\section{Fluorine transmission through a trapping fluorocarbon film}

A hydrogenated fluorocarbon film from a CH$_2$F$_2$ plasma lies on silicon nitride. Fluorine that is to etch the nitride has to diffuse through the film, and part of it is trapped on the way. Let $D$ be the diffusivity of mobile fluorine, $k_t$ its first-order trapping rate, $c_0$ its concentration at the top of the film and $h$ the film thickness. The flux that reaches the nitride is
\begin{equation}
J=\frac{D c_0}{L\sinh(h/L)},\qquad L=\sqrt{\frac{D}{k_t}} .
\label{eq:result}
\end{equation}
For $h\ll L$ it falls as $1/h$; for $h\gg L$ it falls as $e^{-h/L}$. This page derives the expression, both limits and the crossover between them.

\subsection{Premises and conventions}

The coordinate $z$ is attached to the film and points from the plasma to the nitride. The plasma side is $z=0$ and the interface with the nitride is $z=h$. The concentration $c(z)$ counts mobile fluorine atoms per volume. The flux $j(z)$ counts atoms per area and time and is positive towards the nitride. The premises are as follows.

\begin{enumerate}
\item The film is laterally uniform, so that $c$ depends on $z$ alone. Its thickness is constant, and no net flow of film material through the layer is included.
\item Mobile fluorine is neutral and moves by Fick diffusion with a uniform, constant $D$.
\item Mobile fluorine is trapped at the rate $k_t c$ per volume, with a uniform, constant $k_t$. The model assigns this loss to bound hydrogen, whose density is taken to be maintained. Trapped fluorine does not return to the mobile population and does not etch.
\item The plasma holds the concentration just inside the top surface at $c(0)=c_0$.
\item The nitride consumes every mobile fluorine atom that reaches it. This perfect sink sets $c(h)=0$.
\item The mobile concentration has reached its steady state.
\end{enumerate}

\subsection{Balance in a thin slice}

Consider a slice between $z$ and $z+dz$ with unit area. Fluorine enters at the rate $j(z)$, leaves at the rate $j(z+dz)$ and is trapped at the rate $k_t c\,dz$. In the steady state the content of the slice does not change, so
\begin{equation}
j(z)-j(z+dz)-k_t c(z)\,dz=0 .
\end{equation}
Division by $dz$ and the limit $dz\to0$ give
\begin{equation}
\frac{dj}{dz}=-k_t c .
\label{eq:cont}
\end{equation}
The flux therefore decreases towards the nitride wherever mobile fluorine is present. Fick's law reads
\begin{equation}
j=-D\frac{dc}{dz} .
\label{eq:fick}
\end{equation}
Inserting (\ref{eq:fick}) into (\ref{eq:cont}), with $D$ uniform, yields
\begin{equation}
D\frac{d^2c}{dz^2}=k_t c
\qquad\Longrightarrow\qquad
\frac{d^2c}{dz^2}=\frac{c}{L^2},\qquad L^2=\frac{D}{k_t}.
\label{eq:ode}
\end{equation}
Since $D$ has the dimension length$^2$/time and $k_t$ has the dimension 1/time, $L$ is a length. It is called the trapping length here.

\subsection{Concentration profile}

The trial function $e^{\lambda z}$ solves (\ref{eq:ode}) if $\lambda^2=1/L^2$, that is, if $\lambda=\pm1/L$. The two exponentials are linearly independent and span the solutions of this linear second-order equation. Hyperbolic functions of the distance $h-z$ from the nitride are combinations of them and span the same space:
\begin{equation}
c(z)=A\cosh\frac{h-z}{L}+B\sinh\frac{h-z}{L}.
\label{eq:general}
\end{equation}
At $z=h$ the hyperbolic cosine equals 1 and the hyperbolic sine vanishes. The sink condition $c(h)=0$ therefore gives $A=0$. At $z=0$ the remaining term must equal $c_0$, which gives $B=c_0/\sinh(h/L)$. The profile is
\begin{equation}
c(z)=c_0\,\frac{\sinh[(h-z)/L]}{\sinh(h/L)} .
\label{eq:profile}
\end{equation}

\subsection{Flux at the interface}

Differentiating (\ref{eq:profile}) brings down a factor $-1/L$ from the argument $(h-z)/L$. This sign cancels the minus sign in Fick's law:
\begin{equation}
j(z)=\frac{D c_0}{L}\,\frac{\cosh[(h-z)/L]}{\sinh(h/L)} .
\label{eq:flux}
\end{equation}
At $z=h$ the hyperbolic cosine is 1, and $J=j(h)$ is the result (\ref{eq:result}).

With the reduced thickness $x=h/L$ the same result reads
\begin{equation}
J=\frac{D c_0}{h}\,\frac{x}{\sinh x}.
\label{eq:factor}
\end{equation}
The first factor is the flux without trapping: for $k_t=0$ the profile is a straight line from $c_0$ to zero, with slope $-c_0/h$. The second factor contains the whole effect of trapping.

\subsection{Where the fluorine goes}

At the top surface, (\ref{eq:flux}) gives the inflow
\begin{equation}
J_{\mathrm{in}}=j(0)=\frac{D c_0}{L}\coth x .
\end{equation}
The trapping rate per area is the integral of $k_t c$ over the film. With $k_t=D/L^2$ it becomes
\begin{equation}
\int_0^h k_t c\,dz
=\frac{D c_0}{L}\,\frac{\cosh x-1}{\sinh x}
=\frac{D c_0}{L}\tanh\frac{x}{2}.
\label{eq:trapped}
\end{equation}
The last step uses $\cosh x-1=2\sinh^2(x/2)$ and $\sinh x=2\sinh(x/2)\cosh(x/2)$. The middle form of (\ref{eq:trapped}) equals $J_{\mathrm{in}}-J$, so the fluorine balance of the film closes.

The fraction of the entering fluorine that reaches the nitride is
\begin{equation}
\frac{J}{J_{\mathrm{in}}}=\frac{1}{\cosh x}.
\label{eq:fraction}
\end{equation}
This fraction tends to 1 for a thin film, while $J$ itself grows as $1/h$. The inverse law thus comes from the inflow, which rises as the film gets thinner at fixed $c_0$. If premise 4 is replaced by a prescribed inflow $J_{\mathrm{in}}$, then (\ref{eq:fraction}) gives $J=J_{\mathrm{in}}/\cosh x$. This flux approaches the constant $J_{\mathrm{in}}$ for thin films, and the inverse regime is absent.

\subsection{Thin and thick films}

\paragraph{Thin film.} The series $\sinh x=x+x^3/6+\dots$ turns (\ref{eq:factor}) into
\begin{equation}
J=\frac{D c_0}{h}\left(1-\frac{x^2}{6}+\dots\right),
\qquad
J_{\mathrm{thin}}=\frac{D c_0}{h}.
\label{eq:thin}
\end{equation}
The leading term does not contain $k_t$.

\paragraph{Thick film.} Writing $\sinh x=\frac12 e^{x}(1-e^{-2x})$ in (\ref{eq:result}) gives
\begin{equation}
J=\frac{J_{\mathrm{thick}}}{1-e^{-2x}},
\qquad
J_{\mathrm{thick}}=\frac{2D c_0}{L}\,e^{-h/L}.
\label{eq:thick}
\end{equation}
The denominator tends to 1 as $x\to\infty$. The factor 2 in $J_{\mathrm{thick}}$ is due to the sink. In a film without a lower boundary the profile is $c_0e^{-z/L}$, and the flux at depth $h$ is $(D c_0/L)e^{-h/L}$. The sink lowers the concentration at $z=h$ to zero, steepens the gradient there and doubles this flux in the thick limit.

\paragraph{Bounds.} For $x>0$ the inequality $\sinh x>x$ holds, because both sides vanish at $x=0$ and the derivative $\cosh x$ exceeds 1. Also, $1-e^{-2x}$ lies between 0 and 1. Hence
\begin{equation}
J_{\mathrm{thick}}<J<J_{\mathrm{thin}}
\label{eq:bounds}
\end{equation}
at every positive thickness. The relative errors of the two limiting forms follow from (\ref{eq:factor}) and (\ref{eq:thick}):
\begin{equation}
\frac{J_{\mathrm{thin}}}{J}-1=\frac{\sinh x}{x}-1,
\qquad
1-\frac{J_{\mathrm{thick}}}{J}=e^{-2x}.
\label{eq:errors}
\end{equation}
For a tolerated relative error $\varepsilon<1$, the thick form may be used when $x\ge\frac12\ln(1/\varepsilon)$. With $\varepsilon=1/100$ this means $h\ge$ 2.30 $L$.

\subsection{Position of the crossover}

The ratio of the limiting forms is
\begin{equation}
\frac{J_{\mathrm{thick}}}{J_{\mathrm{thin}}}=2x e^{-x}.
\end{equation}
Its derivative $2(1-x)e^{-x}$ is positive for $x<1$ and negative for $x>1$. The ratio therefore has its maximum $2/e$ at $x=1$. Since $2/e<1$, the two limiting curves do not intersect, and an intersection cannot define the crossover. Their closest approach on a logarithmic flux scale lies at
\begin{equation}
h=L ,
\end{equation}
which is taken as the crossover thickness. There $J$ is 0.851 times the thin form and 1.16 times the thick form.

How does the flux pass from the inverse law to the exponential law as the film thickens? The plot shows $J$ and its two limiting forms in units of $Dc_0/L$ against $h/L$, with $D$, $k_t$ and $c_0$ held fixed. The full flux leaves the thin form and joins the thick form around the marked thickness $h=L$, where the two limiting curves come closest without touching.

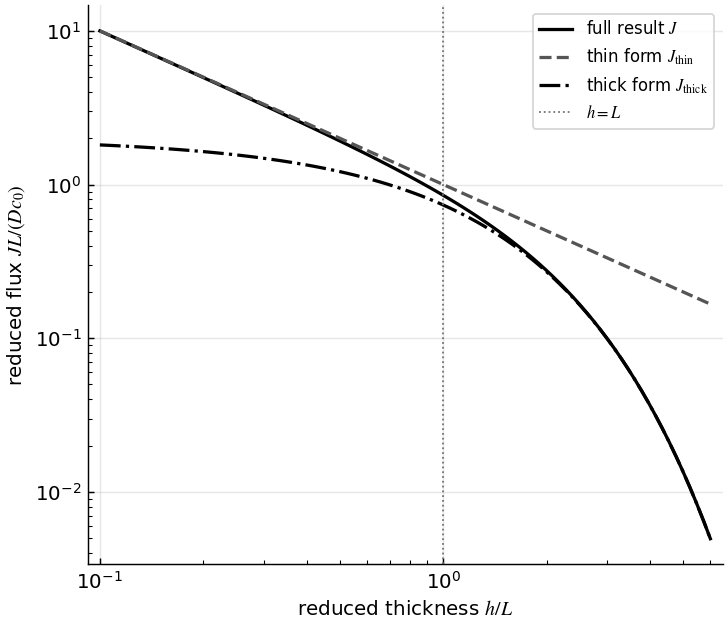

The local exponent of the thickness dependence shows how the change proceeds. From (\ref{eq:result}),
\begin{equation}
p=-\frac{d\ln J}{d\ln h}=x\coth x .
\label{eq:exponent}
\end{equation}
It tends to 1 for $x\to0$, which is the inverse law. For $x\to\infty$, $\coth x\to1$ and $p$ approaches $x$, which is the exponential law. In between, $p$ rises monotonically, because
\begin{equation}
\frac{dp}{dx}=\frac{\sinh x\cosh x-x}{\sinh^2x}
=\frac{\sinh 2x-2x}{2\sinh^2x}>0 .
\end{equation}

\subsection{Response to diffusivity and trapping rate}

At fixed $h$ and $c_0$, the reduced thickness is $x=h\sqrt{k_t/D}$. The logarithmic derivative of $x/\sinh x$ with respect to $\ln x$ is $1-x\coth x=1-p$. A relative change of $k_t$ changes $x$ by half as much, and a relative change of $D$ changes $x$ by half as much with the opposite sign. Equation (\ref{eq:factor}) contains a further factor $D$, so
\begin{equation}
\frac{\partial\ln J}{\partial\ln k_t}=\frac{1-p}{2},
\qquad
\frac{\partial\ln J}{\partial\ln D}=\frac{1+p}{2}.
\label{eq:sensitivity}
\end{equation}
In the thin limit $p\to1$: the flux is proportional to $D$ and does not respond to $k_t$. In a thick film $p$ is large, and both parameters act strongly. More hydrogen that raises $k_t$ at constant $D$ therefore lowers the flux most, in relative terms, where the film is thickest.

\subsection{Trapping length from two thicknesses}

Let two films with equal $D$, $k_t$ and $c_0$ have the thicknesses $h$ and $2h$. The identity $\sinh2x=2\sinh x\cosh x$ gives
\begin{equation}
\frac{J(h)}{J(2h)}=2\cosh\frac{h}{L}
\qquad\Longrightarrow\qquad
L=\frac{h}{\operatorname{arcosh}\left[J(h)/2J(2h)\right]}.
\label{eq:double}
\end{equation}
The prefactor $D c_0$ has cancelled. Without trapping the ratio would be 2, so the excess over 2 measures the trapping.

\subsection{What a perfect sink requires}

Now let the interface consume fluorine at the finite rate $s\,c(h)$ per area, where $s$ is a reaction velocity. Premise 5 is replaced by $j(h)=s\,c(h)$. In the general solution (\ref{eq:general}), $c(h)=A$ and $j(h)=DB/L$, hence $B=(sL/D)A$. The condition at the top gives
\begin{equation}
A=\frac{c_0}{\cosh x+(sL/D)\sinh x}.
\end{equation}
The interface flux is $J_s=sA$. Dividing numerator and denominator by $(sL/D)\sinh x$ gives
\begin{equation}
J_s=\frac{J}{1+\dfrac{D}{sL}\coth x},
\label{eq:finite}
\end{equation}
where $J$ is the perfect-sink flux (\ref{eq:result}). The perfect sink is thus the limit $s\gg(D/L)\coth x$. For a thick film this condition becomes $s\gg D/L$, and for a thin film it becomes $s\gg D/h$. At finite $s$ the inverse law therefore needs the window $D/s\ll h\ll L$. For $h\to0$ the flux approaches the finite value $s c_0$.

\subsection{Numerical illustration: CH$_2$F$_2$ film on silicon nitride}

The illustration uses a model film with the assumed values $D=$ 100 nm$^2$\,s$^{-1}$, $k_t=$ 25 s$^{-1}$ and $c_0=$ 2 nm$^{-3}$. The results are those of the model. The trapping length is
\begin{equation}
L=\sqrt{D/k_t},
\end{equation}
which evaluates to 2 nm. The table compares the flux (\ref{eq:result}) with its two limiting forms at four given thicknesses. All fluxes are in nm$^{-2}$\,s$^{-1}$.

\begin{center}
\begin{tabular}{ccccc}
$h$ (nm) & $h/L$ & $J$ & $J_{\mathrm{thin}}$ & $J_{\mathrm{thick}}$\\
\hline
0.5 & 0.250 & 395.9 & 400.0 & 155.8\\
2 & 1 & 85.09 & 100.0 & 73.58\\
4 & 2 & 27.57 & 50.00 & 27.07\\
8 & 4 & 3.664 & 25.00 & 3.663
\end{tabular}
\end{center}

Doubling the thickness from 2 nm to 4 nm lowers the flux by a factor of 3.09. Doubling it again, to 8 nm, lowers the flux by a factor of 7.52. Both factors exceed the value 2 of the inverse law, and the second exceeds the first, as (\ref{eq:double}) requires.

To convert the flux into an etch rate, assume that each silicon atom of the nitride leaves as SiF$_4$ and that nitrogen leaves without fluorine. Let the nitride contain an assumed $n_{\mathrm{Si}}=$ 40 silicon atoms per nm$^3$. Removing a depth $dy$ in the time $dt$ then takes $4n_{\mathrm{Si}}\,dy$ fluorine atoms per area, so that
\begin{equation}
\frac{dy}{dt}=\frac{J}{4n_{\mathrm{Si}}}.
\end{equation}
The model etch rate is 0.532 nm/s under the film of 2 nm and 0.0229 nm/s under the film of 8 nm. In this model, a fourfold thickness reduces the nitride etch rate by a factor of 23.2, where diffusion without trapping would reduce it by a factor of 4.